# Sum and product rules for the two curvatures of a thinned wafer

**Lecturer.** Take a silicon wafer of diameter 300 mm, thinned to $h=$ 50 µm, with a tensile metal film on its top face. Once it has bifurcated, its two principal curvatures obey

$$k_x+k_y=(1+\nu)k_0,\qquad k_xk_y=\frac{16h^2}{(1+\nu)R^4}.$$

Here $R$ is the wafer radius, $\nu$ is Poisson's ratio in the wafer plane, and $k_0$ is the curvature that linear plate theory predicts.

**Student.** The film pulls equally in all directions and the wafer is round. Why should it have two different curvatures?

**Lecturer.** Because a dome has to stretch and a cylinder does not. Both derivations will show that trade. First we fix the model.

## The model

**Lecturer.** Let $z$ point up from the mid-plane of the substrate, with the film at $z=h/2$. The deflected mid-plane is

$$w=\tfrac12\left(k_xx^2+k_yy^2\right),$$

so a positive curvature raises the edge. This is the uniform-curvature assumption: two numbers describe the whole shape.

**Student.** You left out a term in $xy$.

**Lecturer.** Turning the axes to the principal directions of the quadratic form removes it. The disc is round and the plate is isotropic, so the turned problem is the same problem.

**Student.** Silicon is cubic. Who gave you an isotropic plate?

**Lecturer.** The cut. I take a (111) wafer in plane stress. With cubic compliances $s_{11},s_{12},s_{44}$ and $A=s_{11}-s_{12}-s_{44}/2$, a unit direction $\mathbf n$ and a perpendicular unit direction $\mathbf m$ have

$$\frac1E=s_{11}-2A\,(n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2),\qquad -\frac{\nu}{E}=s_{12}+A\sum_i n_i^2m_i^2 .$$

For every pair in the (111) plane the first bracket is $1/4$ and the last sum is $1/6$. Hence

$$\frac1E=s_{11}-\frac A2,\qquad \nu=-E\left(s_{12}+\frac A6\right),$$

whatever the angle. The compliances follow from the stiffnesses by

$$s_{11}=\frac{C_{11}+C_{12}}{\Delta},\quad s_{12}=-\frac{C_{12}}{\Delta},\quad s_{44}=\frac1{C_{44}},\quad \Delta=(C_{11}-C_{12})(C_{11}+2C_{12}).$$

The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E=$ 169 GPa and $\nu=$ 0.262.

**Student.** And the film?

**Lecturer.** It enters through a tensile force per length $f$, its stress times its thickness. I hold $f$ uniform, equal in all in-plane directions and unchanged by bending. I also neglect the film's own stiffness and take its force to act at $z=h/2$. The bending stiffness of the substrate is

$$D=\frac{Eh^3}{12(1-\nu^2)}.$$

In linear theory there is no stretching caused by curvature. A dome of curvature $k_0$ then balances the film couple $fh/2$:

$$D(1+\nu)k_0=\frac{fh}{2},\qquad k_0=\frac{6f(1-\nu)}{Eh^2}.$$

This is Stoney's relation. From here on $k_0$ is a measure of the film force and need not be the curvature of the wafer.

Two abbreviations will save writing:

$$K=k_xk_y,\qquad G=\frac{(1-\nu^2)R^4}{16h^2}.$$

$K$ is the Gaussian curvature for shallow slopes.

## First derivation: minimum of the energy

**Lecturer.** We compute the energy for given $k_x,k_y$, letting the in-plane displacements relax, and then minimise over the curvatures.

**Student.** The film also compresses the substrate in its plane. Doesn't that mix with the stretching from the curvature?

**Lecturer.** It cancels. Split the mid-plane strain into a uniform part, for which the substrate carries the force $-f$ per length in each direction, and a remainder $\varepsilon'$. The stretching energy is quadratic, so the split produces a cross term $-f(\varepsilon'_x+\varepsilon'_y)$ per area. The film contributes $f$ times the area strain at its own height,

$$f(\varepsilon'_x+\varepsilon'_y)-\frac{fh}{2}(k_x+k_y)+\text{constant}.$$

The two terms in $\varepsilon'$ add to zero. What remains is a couple that favours curvature, plus the stretching energy of $\varepsilon'$ alone.

**Student.** So what forces $\varepsilon'$ to be nonzero?

**Lecturer.** Geometry. For shallow slopes the mid-plane strains contain the displacement gradients and the terms $w_{,x}^2/2$, $w_{,y}^2/2$ and $w_{,x}w_{,y}$. Eliminating the displacements gives

$$\varepsilon'_{x,yy}+\varepsilon'_{y,xx}-\gamma'_{xy,xy}=w_{,xy}^2-w_{,xx}w_{,yy}=-K .$$

Relaxing the in-plane displacements means in-plane equilibrium with a free edge. Write the forces per length with an Airy function $\varphi$, so that $N_x=\varphi_{,yy}$, $N_y=\varphi_{,xx}$, $N_{xy}=-\varphi_{,xy}$. Hooke's law turns the geometric condition into

$$\nabla^4\varphi=-EhK,\qquad \varphi=\frac{d\varphi}{dr}=0\ \text{ at } r=R .$$

The right side is constant and the boundary is round. Since $\nabla^4r^4=64$, the solution is

$$\varphi=-\frac{EhK}{64}\,(R^2-r^2)^2 .$$

**Student.** The shape has two different curvatures, yet the forces have circular symmetry?

**Lecturer.** Yes, because the shape enters this problem through the constant $K$. The radial and hoop forces are

$$N_r=\frac1r\frac{d\varphi}{dr}=\frac{EhK}{16}(R^2-r^2),\qquad N_\theta=\frac{d^2\varphi}{dr^2}=\frac{EhK}{16}(R^2-3r^2).$$

For a dome, $K>0$: the centre is in tension and the rim is in hoop compression.

The stretching energy is

$$U_s=\frac1{2Eh}\int_0^R\left[(N_r+N_\theta)^2-2(1+\nu)N_rN_\theta\right]2\pi r\,dr .$$

In the second term, $N_rN_\theta\,r=\varphi'\varphi''$ is the derivative of $\varphi'^2/2$. It integrates to zero, since $\varphi'$ vanishes at both ends. In the first term, $N_r+N_\theta=EhK(R^2-2r^2)/8$, and

$$\int_0^R(R^2-2r^2)^2\,2\pi r\,dr=\frac{\pi R^6}{3}.$$

Dividing by the wafer area $\pi R^2$ gives

$$\frac{U_s}{\pi R^2}=\frac{1}{2Eh}\cdot\frac{(EhK)^2}{64}\cdot\frac{R^4}{3}=\frac{D\,G}{2}K^2 ,$$

where the last step uses $Eh=12(1-\nu^2)D/h^2$.

**Student.** Now add bending and differentiate?

**Lecturer.** We can avoid differentiating. The bending energy per area is

$$\frac D2\left(k_x^2+k_y^2+2\nu k_xk_y\right)=\frac D2\left[s^2-2(1-\nu)K\right],\qquad s=k_x+k_y .$$

The film couple contributes $-\frac{fh}{2}s=-D(1+\nu)k_0s$. Dropping a constant, the total energy per area $u$ satisfies

$$\frac uD=\frac{s^2}{2}-(1+\nu)k_0s+\frac G2K^2-(1-\nu)K .$$

The sum and the Gaussian curvature have separated. Completing both squares,

$$\frac uD=\frac12\left[s-(1+\nu)k_0\right]^2+\frac G2\left[K-\frac{1-\nu}{G}\right]^2+\text{constant}.$$

Neither square can be negative. If both can vanish together, that is the lowest energy:

$$s=(1+\nu)k_0,\qquad K=\frac{1-\nu}{G}=\frac{16h^2}{(1+\nu)R^4}.$$

Those are the two rules.

**Student.** "If" is doing a lot of work. When can both vanish?

**Lecturer.** Two real curvatures with sum $s$ and product $K$ exist when $s^2\ge4K$, because $(k_x-k_y)^2=s^2-4K$. Inserting the two rules gives the threshold

$$k_0\ge k_c=\frac{8h}{R^2(1+\nu)^{3/2}} .$$

**Student.** And below it?

**Lecturer.** Then no shape makes both squares vanish. Wherever $k_x\ne k_y$, $s$ and $K$ can be varied independently, so a stationary point there would need both squares to vanish. None exists. The energy grows without bound for large curvatures, so a minimum exists, and it must lie on $k_x=k_y$. Below $k_c$ the wafer is a dome; above $k_c$ the minimum has two unequal curvatures.

## Second derivation: forces and couples on cuts

**Student.** I distrust energies. You could have lost a term and the squares would still look neat.

**Lecturer.** Then we start again from statics, with no Airy function and no strain energy. First come the in-plane forces, film plus substrate. Try

$$N_x=C(R^2-x^2-3y^2),\quad N_y=C(R^2-3x^2-y^2),\quad N_{xy}=2Cxy .$$

They are in equilibrium: $N_{x,x}+N_{xy,y}=-2Cx+2Cx=0$, and likewise in $y$. At the edge the $x$ component of the traction is

$$\frac{xN_x+yN_{xy}}{R}=\frac{Cx(R^2-x^2-y^2)}{R}=0,$$

and the $y$ component vanishes in the same way.

**Student.** A guess with a free constant. What fixes $C$?

**Lecturer.** The displacements $u_x,u_y$ must exist. With $c=C/(Eh)$, Hooke's law in the $x$ direction reads

$$u_{x,x}+\tfrac12k_x^2x^2=c\left[(1-\nu)R^2-(1-3\nu)x^2-(3-\nu)y^2\right].$$

The film's uniform compression would add a displacement linear in $x$, which I leave out because it does not affect the shear. Integration gives

$$u_x=c\left[(1-\nu)R^2x-\frac{(1-3\nu)x^3}{3}-(3-\nu)xy^2\right]-\frac{k_x^2x^3}{6},$$

and exchanging $x$ and $y$ gives $u_y$. The shear strain must agree with Hooke's law too:

$$u_{x,y}+u_{y,x}+k_xk_y\,xy=\frac{2(1+\nu)}{Eh}N_{xy}.$$

Inserting the displacements and dividing by $xy$ leaves

$$-4(3-\nu)c+K=4(1+\nu)c,\qquad c=\frac K{16},\qquad C=\frac{EhK}{16}.$$

The guess now satisfies equilibrium, Hooke's law, geometry and the free edge. The in-plane problem is linear elasticity with a given $w$, so its forces are unique.

**Student.** Where do the curvatures come in?

**Lecturer.** Through couples. Cut the wafer along the line $x=s_c$ and consider the part on one side. Its outer edge is free, so the cut must carry zero net force and zero net couple. Take the couple about the horizontal line in the cut plane at height zero. Vertical forces have no arm, and each horizontal force along $x$ has its height as its arm. The net couple is

$$M(s_c)=\int_{-b}^{b}\left[\frac{fh}2-D(k_x+\nu k_y)+N_xw\right]dy,\qquad b^2=R^2-s_c^2 .$$

The first term is the film force acting above the mid-plane, the second is the bending stress of the substrate, and the third is the in-plane force acting at the height of the bent surface.

On the cut, $N_x=C(b^2-3y^2)$, which integrates to zero. The part of $w$ that is constant along the cut therefore drops out, and

$$\int_{-b}^{b}N_xw\,dy=\frac{Ck_y}{2}\int_{-b}^{b}(b^2-3y^2)y^2\,dy=-\frac{4Ck_y\,b^5}{15}.$$

**Student.** That goes as $b^5$, but the other terms go as $b$. You cannot make $M(s_c)$ vanish on every cut.

**Lecturer.** Correct, unless $Kk_y=0$. Two numbers cannot satisfy a balance on infinitely many cuts. We need one condition per curvature, and the shape supplies it. When $k_x$ changes by $\delta k_x$, two cuts a distance $ds_c$ apart turn relative to each other by $\delta k_x\,ds_c$. The leftover couples do no net work in this permitted change if

$$\int_{-R}^{R}M(s_c)\,ds_c=0 .$$

Every cut enters with equal weight because the curvature is uniform.

With $\int_{-R}^{R}(R^2-s_c^2)^{5/2}ds_c=5\pi R^6/16$, the in-plane forces contribute $-\pi Ck_yR^6/12$. Dividing the condition by $\pi R^2$ gives

$$\frac{fh}{2}-D(k_x+\nu k_y)-\frac{EhR^4}{12\cdot16}\,Kk_y=0 .$$

Divide by $D$ and use the definitions of $k_0$ and $G$:

$$k_x+\nu k_y+G\,Kk_y=(1+\nu)k_0 .$$

Cuts parallel to $x$ give the partner equation

$$k_y+\nu k_x+G\,Kk_x=(1+\nu)k_0 .$$

**Student.** Subtract them?

**Lecturer.** Yes:

$$(k_x-k_y)\left[(1-\nu)-G\,K\right]=0 .$$

Either the curvatures are equal, or $K=(1-\nu)/G$, which is the product rule. Now add the equations and insert $GK=1-\nu$:

$$(1+\nu)s+(1-\nu)s=2(1+\nu)k_0,\qquad s=(1+\nu)k_0 ,$$

which is the sum rule.

**Student.** What about the other factor, $k_x=k_y=k$?

**Lecturer.** That is the dome, with

$$k_0=k+\frac{G\,k^3}{1+\nu}.$$

It meets the unequal branch where $k^2=(1-\nu)/G$. Putting this into the dome equation returns $k_0=k_c$, the threshold found from the energy.

**Student.** Suppose I balance the couple on the central cuts alone. Do I get the same rules?

**Lecturer.** Half of them. Dividing $M(0)=0$ by the cut length $2R$ replaces the $16$ in $G$ by $10$. The product then becomes $10h^2/[(1+\nu)R^4]$. The sum stays $(1+\nu)k_0$, because $G$ cancels when $GK=1-\nu$ is inserted. The product rule therefore depends on how the leftover couples are weighted, whereas the sum rule is the same for these two weightings.

## What happens far beyond the threshold

**Student.** The rules give a sum and a product. I want the curvatures.

**Lecturer.** They are the two roots of a quadratic equation. Name the axes so that $k_x\ge k_y$, and let $m=k_0/k_c$. Since $s^2=4m^2K$,

$$\frac{k_{x,y}}{(1+\nu)k_0}=\frac{1\pm\sqrt{1-1/m^2}}{2}.$$

| $k_0/k_c$ | larger, $k_x/[(1+\nu)k_0]$ | smaller, $k_y/[(1+\nu)k_0]$ |
|---|---|---|
| 1 | 0.500 | 0.500 |
| 2 | 0.933 | 0.0670 |
| 4 | 0.984 | 0.0159 |
| 8 | 0.996 | 0.00392 |

The larger curvature is at least half the sum, so

$$k_y=\frac K{k_x}\le\frac{2K}{(1+\nu)k_0}\to0,\qquad (1+\nu)k_0-k_x=k_y\to0$$

as $k_0$ grows at fixed $h$, $R$ and $\nu$. The wafer approaches a cylinder.

Linear theory is compared here with the two curvatures of lowest energy, all divided by $k_c$, as the film force grows at fixed $h$, $R$ and $\nu=$ 0.262. Up to the threshold the two curvatures coincide and fall below the linear line. Beyond it they separate: the larger one soon rises above the linear line, while the smaller one falls towards zero.

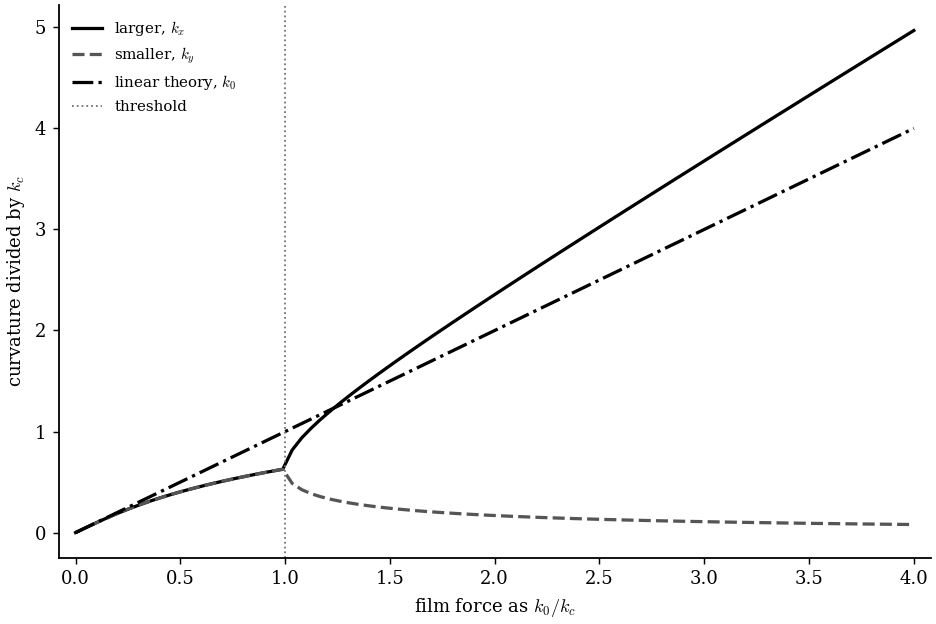

**Student.** Why $(1+\nu)k_0$ and not $k_0$?

**Lecturer.** In a dome, bending along $y$ adds $\nu k_y$ to the couple along $x$, so the film must overcome $D(1+\nu)k$. In a cylinder that part is absent and the same film couple meets $Dk_x$. The curvature is larger by the factor $1+\nu$.

**Student.** Put numbers on our wafer.

**Lecturer.** Assume a film stress of 50 MPa and a film thickness of 200 nm. The results below belong to this model film. The film force is $f=$ 10 N/m, against 1.20 N/m at the threshold.

| quantity | value |
|---|---|
| threshold $k_c$ | 0.0125 m⁻¹ |
| linear curvature $k_0$ | 0.105 m⁻¹ |
| larger curvature $k_x$ | 0.132 m⁻¹ |
| smaller curvature $k_y$ | 4.75 × 10⁻⁴ m⁻¹ |
| edge rise along $x$, $k_xR^2/2$ | 1.48 mm |
| edge slope along $x$, $k_xR$ | 0.0198 |

**Student.** If I measured $k_x$ and called it $k_0$, what would go wrong?

**Lecturer.** Stoney's relation would return a film force too large by the factor $k_x/k_0=$ 1.26. Inserting $(k_x+k_y)/(1+\nu)$ for $k_0$ returns the model's $f$.

## What each route assumes

**Student.** Are these two derivations, or one in two costumes?

**Lecturer.** They share a model and differ in the argument. Both assume:

- a round plate of uniform thickness, linear elastic and isotropic in its plane, in plane stress;
- a free edge, with no gravity and no support forces;
- shallow slopes, so that squares of slopes are dropped against one but kept in the mid-plane strains;
- a film force that is uniform, equal in all in-plane directions and unaffected by bending, from a film of negligible thickness and stiffness;
- uniform curvatures $k_x$ and $k_y$.

The energy route further assumes that the wafer takes the shape of lowest energy within this family. In return it selects the branch: the dome below $k_c$, the unequal pair above it.

The statics route assumes equilibrium and needs no energy function. Since the assumed shape cannot balance the couple on every cut, it adds the condition that the leftover couples do no net work when a uniform curvature changes. It finds both branches and the point where they meet, but it does not rank them.

**Student.** So agreement between the routes doesn't prove that the curvature is uniform.

**Lecturer.** It does not, because both routes put that in. The agreement checks the stretching term, its factor and its sign, which the first route obtained from an integral of squared forces and the second from forces multiplied by heights.